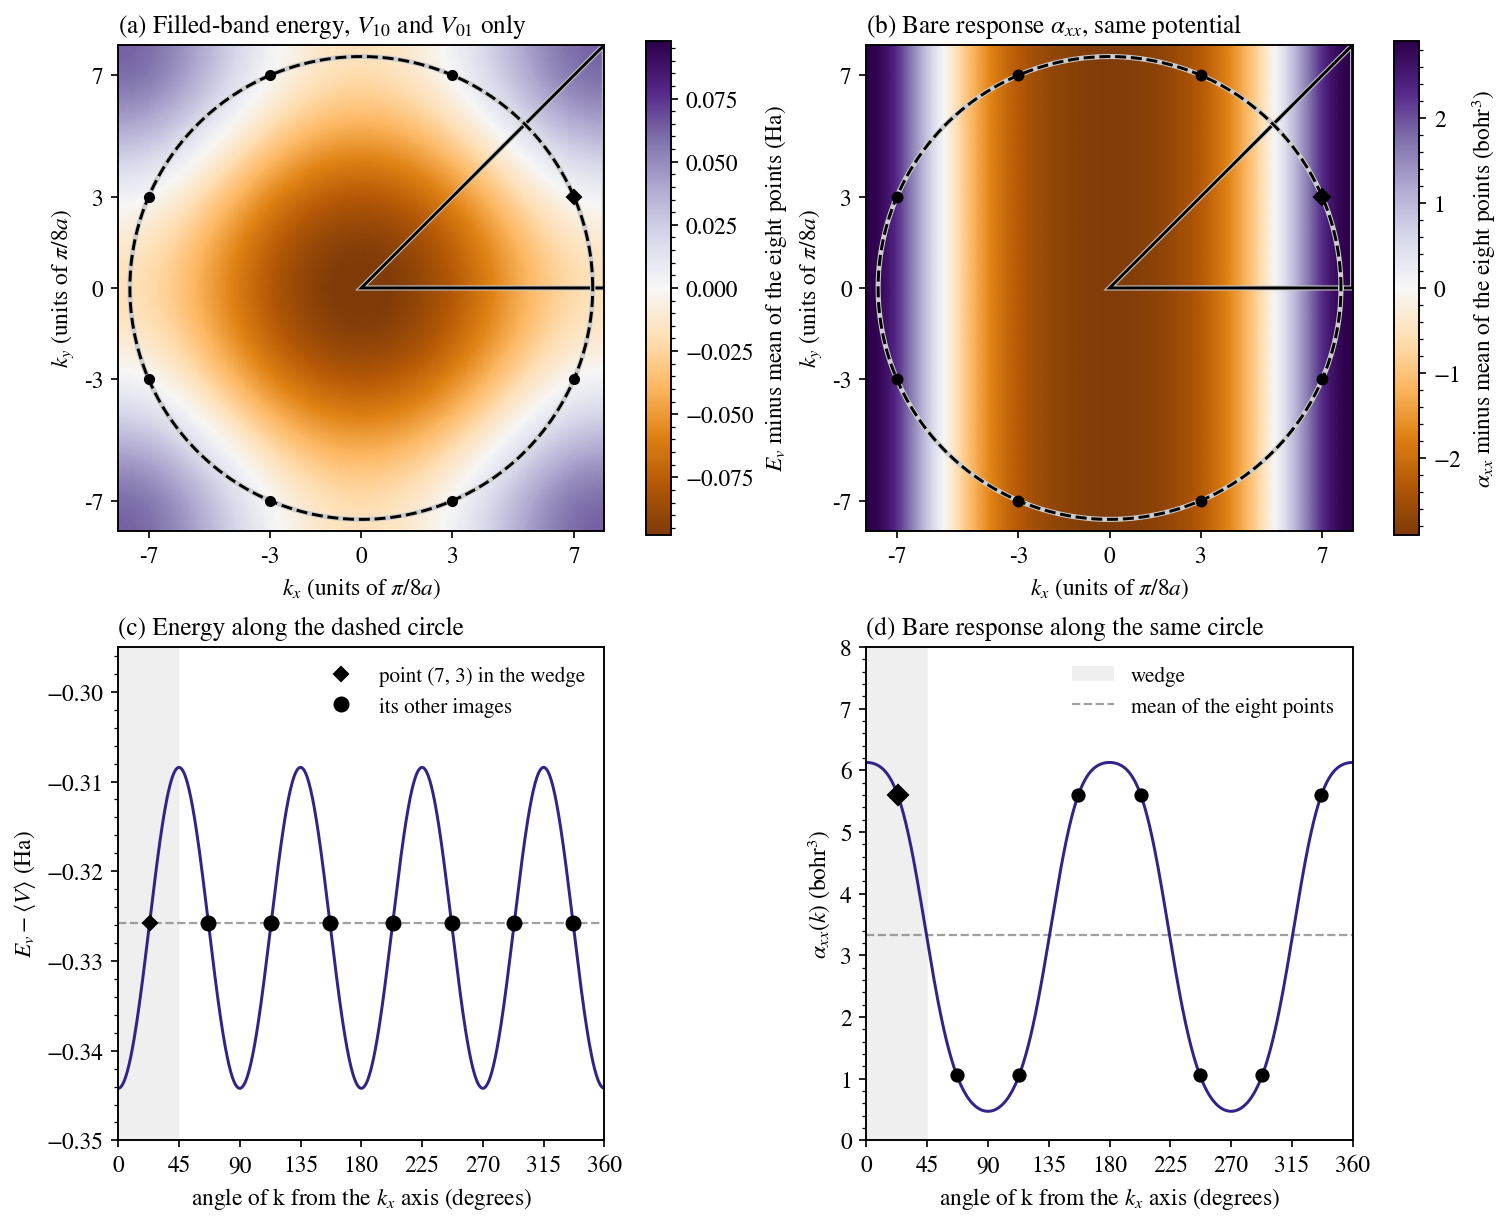

The maps show a model insulator: a square lattice (constant $a$) with one filled band, in a potential cut down to its Fourier components $V_{10}$ and $V_{01}$. The bare response $\alpha_{xx}(\mathbf k)$ is one k-point's contribution to the polarizability, without the potential induced by the field.

**1. The eight marked points have equal $|\mathbf k|$. Is that why their energies agree in (c)?**

No. The whole dashed circle has that length, yet the curve swings by about 0.036 Ha along it. The markers agree because the operations of the square connect them. Here the energy is a sum $\varepsilon(k_x)+\varepsilon(k_y)$, and changing signs or exchanging the components leaves that sum alone.

**2. In (d) the same eight points split into two levels. What is $\alpha_{yy}$ at the diamond?**

It is the height of the lower level. Reflection in the diagonal carries the diamond to the marker near 67° and exchanges the $x$ and $y$ axes, so $\alpha_{xx}$ there equals $\alpha_{yy}$ at the diamond. The two levels are therefore the two diagonal elements of one tensor, and half their sum gives the dashed line. Giving the diamond's $\alpha_{xx}$ a weight of eight instead puts the group's contribution too high by a factor of about 1.7.

**3. You want only $\alpha_{xx}$, and will calculate only the response to a field along $x$. How far must the grey wedge be widened?**

To 90°. The reflections $x\to-x$ and $y\to-y$ preserve $\alpha_{xx}$, and they generate the rest of the circle from that quadrant. It holds one marker from each level, so equal weights give the correct mean. The diagonal reflection, which would halve the quadrant again, is the operation that exchanges $\alpha_{xx}$ with $\alpha_{yy}$.

**4. Return to the 45° wedge and sum $\alpha_{xx}$ over a whole mesh, weighting each point by its number of images. Could the errors cancel, or vanish as the mesh is refined?**

Neither. The vertical stripes in (b) show that $\alpha_{xx}$ depends on $k_x$ alone; write it as $f(k_x)$. By symmetry $\alpha_{yy}=f(k_y)$. A wedge point supplies $f(k_x)$ where the mean over its images is $\tfrac12[f(k_x)+f(k_y)]$, so its error is

$$\tfrac12\,[f(k_x)-f(k_y)].$$

Follow the colours in (b) outwards from the centre line: $f$ rises all the way to the edge. Inside the wedge $k_x\ge k_y\ge0$, so the error is zero on the diagonal and positive everywhere below it. Every off-diagonal point pushes $\alpha_{xx}$ up and $\alpha_{yy}$ down by the same amount. A finer mesh only samples this one-sided error more accurately. Averaging the two diagonal elements at the end removes it exactly for this bare response.